## Restoring torque on a twisted rectangular die held by a thin liquid film

**Task.** A rectangular die with sides $a$ and $b$ sits on a liquid film of height $h$ above a pad of the same size and shape. Find the torsional stiffness $K$ for a small twist, and evaluate it for a memory die of 8 mm by 12 mm on water.

### Premises and conventions

1. Die and pad are rigid, flat, parallel and centred on the $z$ axis. The pad lies at $z=0$ and the die face at $z=h$, with $h$ held fixed.
2. The liquid wets both faces completely. Its contact lines are pinned to the edges of die and pad.
3. The surface tension $\gamma$ is constant, the liquid volume is fixed, and gravity in the liquid is left out. The twist is quasi-static, so viscous forces are absent.
4. The volume is such that, at zero twist, the liquid pressure equals the ambient pressure. Away from the corners the four liquid sides are then flat and vertical.
5. The film is thin, $h\ll a$ and $h\ll b$. The result is the leading order in $h/a$ and $h/b$. The equilibrium surface changes smoothly with the twist.

The die is turned by an angle $\theta$ (in radians) counterclockwise about $z$. The torque $M_z$ on the die is counted positive counterclockwise, and $K$ is defined by $M_z=-K\theta$ for $\theta\to0$.

### Step 1: Displacement of the edges

To first order, a die point $(x,y)$ moves by $(-\theta y,\ \theta x)$. Take the side at $y=b/2$, whose length is $a$. Its upper edge slides along itself by $-\theta b/2$ and moves perpendicular to itself by $\theta x$. Sliding a straight line along itself leaves the line unchanged, so the upper boundary of this liquid side is

$$y=\frac b2+\theta x+O(\theta^2).$$

### Step 2: Shape of a liquid side

Write the side as $y=b/2+w(x,z)$. Pinning requires $w(x,0)=0$ and $w(x,h)=\theta x$.

A reflection in the plane $y=0$ turns the twist $\theta$ into $-\theta$ and keeps volume and height. The pressure is therefore an even function of $\theta$. Since it starts from zero excess, its excess is of order $\theta^2$. The Young–Laplace equation at first order is then

$$\frac{\partial^2 w}{\partial x^2}+\frac{\partial^2 w}{\partial z^2}=0,$$

and

$$w=\frac{\theta x z}{h}$$

satisfies both this equation and the two boundary conditions.

Any addition caused by the corners must vanish at $z=0$ and $z=h$. It consists of terms $\sin(n\pi z/h)\,e^{-n\pi d/h}$ with $n\ge1$, where $d$ is the distance from the end of the side. These terms die out over a length of order $h$.

### Step 3: Force on the die edge

The surface pulls on the die with force $\gamma$ per unit length, tangent to the surface and perpendicular to the contact line. It has no component along the edge. At first order its horizontal component per unit length is

$$f_y=-\gamma\left.\frac{\partial w}{\partial z}\right|_{z=h}=-\frac{\gamma\theta x}{h}.$$

The liquid pressure acts vertically on the die face and gives no torque about $z$. The uniform ambient pressure on the die gives none either.

### Step 4: Torque

The force $f_y$ acts with lever arm $x$. The side at $y=-b/2$ has the same perpendicular displacement $\theta x$ and gives the same torque. The two sides of length $a$ together give

$$M_a=-2\int_{-a/2}^{a/2}\frac{\gamma\theta x^2}{h}\,dx=-\frac{\gamma a^3}{6h}\,\theta .$$

On the sides at $x=\pm a/2$ the perpendicular displacement is $-\theta y$, so $f_x=+\gamma\theta y/h$. The torque per unit length is $-y f_x=-\gamma\theta y^2/h$, and these two sides give

$$M_b=-\frac{\gamma b^3}{6h}\,\theta .$$

**Corner zones.** Let $L$ stand for the size of $a$ and $b$. A corner moves by a distance of order $\theta L$, which changes the pull per unit length by order $\gamma\theta L/h$. This acts over a length of order $h$ with a lever arm of order $L$, so the torque is of order $\gamma\theta L^2$. Compared with $\gamma\theta L^3/h$ it is smaller by a factor of order $h/L$, and it drops out at leading order.

The sum $M_a+M_b=-K\theta$ gives

$$\boxed{K=\frac{\gamma\,(a^3+b^3)}{6h}},\qquad K_{\text{square}}=\frac{\gamma L^3}{3h}\quad(a=b=L).$$

Since $K>0$, the torque turns the die back towards alignment.

### Step 5: Check through the surface energy

Join each point of a pad edge to the corresponding point of the die edge by a straight line. With $s$ the position along the edge and $t=z/h$, the side of length $a$ has the area element $\sqrt{Q}\,ds\,dt$, where

$$Q=h^2\left[1-2t(1-t)(1-\cos\theta)\right]+\left[s\sin\theta-\tfrac b2(1-\cos\theta)(1-2t)\right]^2 .$$

Expansion to second order gives

$$\sqrt Q=h+\theta^2\left[\frac{s^2}{2h}-\frac{h\,t(1-t)}{2}\right]+\dots$$

Integration over $-a/2\le s\le a/2$ and $0\le t\le1$ gives the added area of one side,

$$\Delta A_a=\theta^2\left(\frac{a^3}{24h}-\frac{ah}{12}\right).$$

The second term is smaller than the first by the factor $2h^2/a^2$ and drops out at leading order. The wetted areas are fixed by pinning, so the energy of all four sides is

$$\Delta E=2\gamma(\Delta A_a+\Delta A_b)\simeq\frac{\gamma(a^3+b^3)}{12h}\,\theta^2=\frac12K\theta^2,$$

in agreement with Step 4.

This surface encloses a volume smaller than $abh$ by $abh(1-\cos\theta)/3$, which is of order $\theta^2$. Restoring it takes a bulge of order $\theta^2$. The flat sides have zero first variation of area, so on them the bulge leaves the $\theta^2$ term of the energy unchanged.

### Step 6: How small the twist must be

Keep $\theta a/h$ and $\theta b/h$ finite while $h/a$ and $h/b$ go to zero. The slope along the edge, at most of order $\theta$, then vanishes. The volume deficit per unit length of perimeter, divided by $h^2$, is $ab\theta^2/[12(a+b)h]$ for small $\theta$. It vanishes too, so no pressure term remains at leading order. Each vertical section of a side is therefore a straight line with horizontal offset $\theta x$ and height $h$, and its horizontal pull is $\gamma\theta x/\sqrt{h^2+\theta^2x^2}$. Hence

$$|M_z|=2\gamma\int_{-a/2}^{a/2}\frac{\theta x^2\,dx}{\sqrt{h^2+\theta^2x^2}}+2\gamma\int_{-b/2}^{b/2}\frac{\theta y^2\,dy}{\sqrt{h^2+\theta^2y^2}} .$$

Expanding the integrands for small $\theta$ gives

$$|M_z|=K\theta\,(1-\varepsilon+\dots),\qquad \varepsilon=\frac{3\theta^2}{40h^2}\,\frac{a^5+b^5}{a^3+b^3}.$$

For $a\ge b$ the last fraction is at most $a^2$. With the perpendicular edge shift at the corner, $u=\theta a/2$, this means $\varepsilon\le\frac{3}{10}(u/h)^2$. The linear law thus requires $u\ll h$; a shift merely below $h$ does not suffice.

How far can the die be twisted before the linear law fails? The plot compares $K\theta$ with the full integral for $|M_z|$, with $a=$ 12 mm, $b=$ 8 mm, $h=$ 100 µm and an assumed surface tension $\gamma=$ 0.07 N/m held fixed. The two agree at small twist, but the full torque falls visibly below the straight line even before the corner shift $u$ reaches $h$, and the gap keeps widening beyond it.

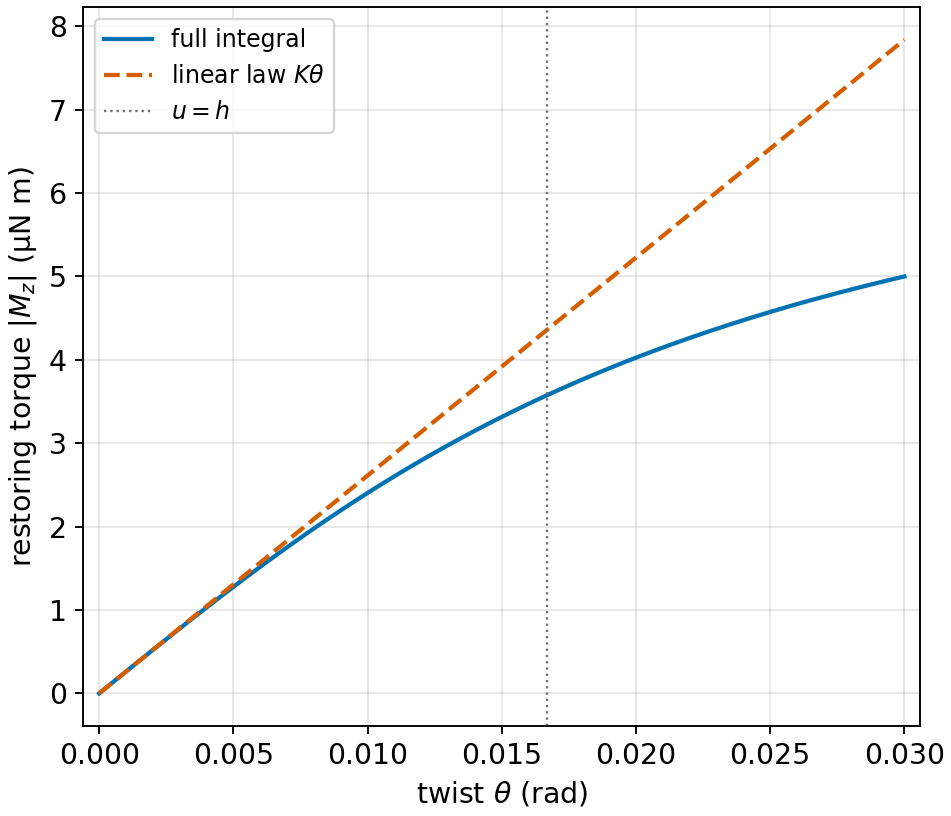

### Numerical illustration: memory die on water

The die measures $a=$ 12 mm by $b=$ 8 mm. The film height is set to $h=$ 100 µm and the twist to $\theta=$ 0.001 rad. The water is represented by an assumed surface tension $\gamma=$ 0.07 N/m, so the results are those of this model.

| Quantity | Formula | Value |
|---|---|---|
| Thinness of the film | $h/b$ | 0.0125 |
| Corner edge shift | $u=\theta a/2$ | 6 µm |
| Torsional stiffness | $K=\gamma(a^3+b^3)/(6h)$ | 2.61 × 10⁻⁴ N m/rad |
| Restoring torque | $K\theta$ | 2.61 × 10⁻⁷ N m |
| Relative reduction from finite twist | $\varepsilon$ | 9.43 × 10⁻⁴ |

The edge shift is less than a tenth of the film height, as the linear law requires. The model die is therefore turned back towards alignment by a torque of **2.61 × 10⁻⁷ N m**, with a torsional stiffness of **2.61 × 10⁻⁴ N m/rad**.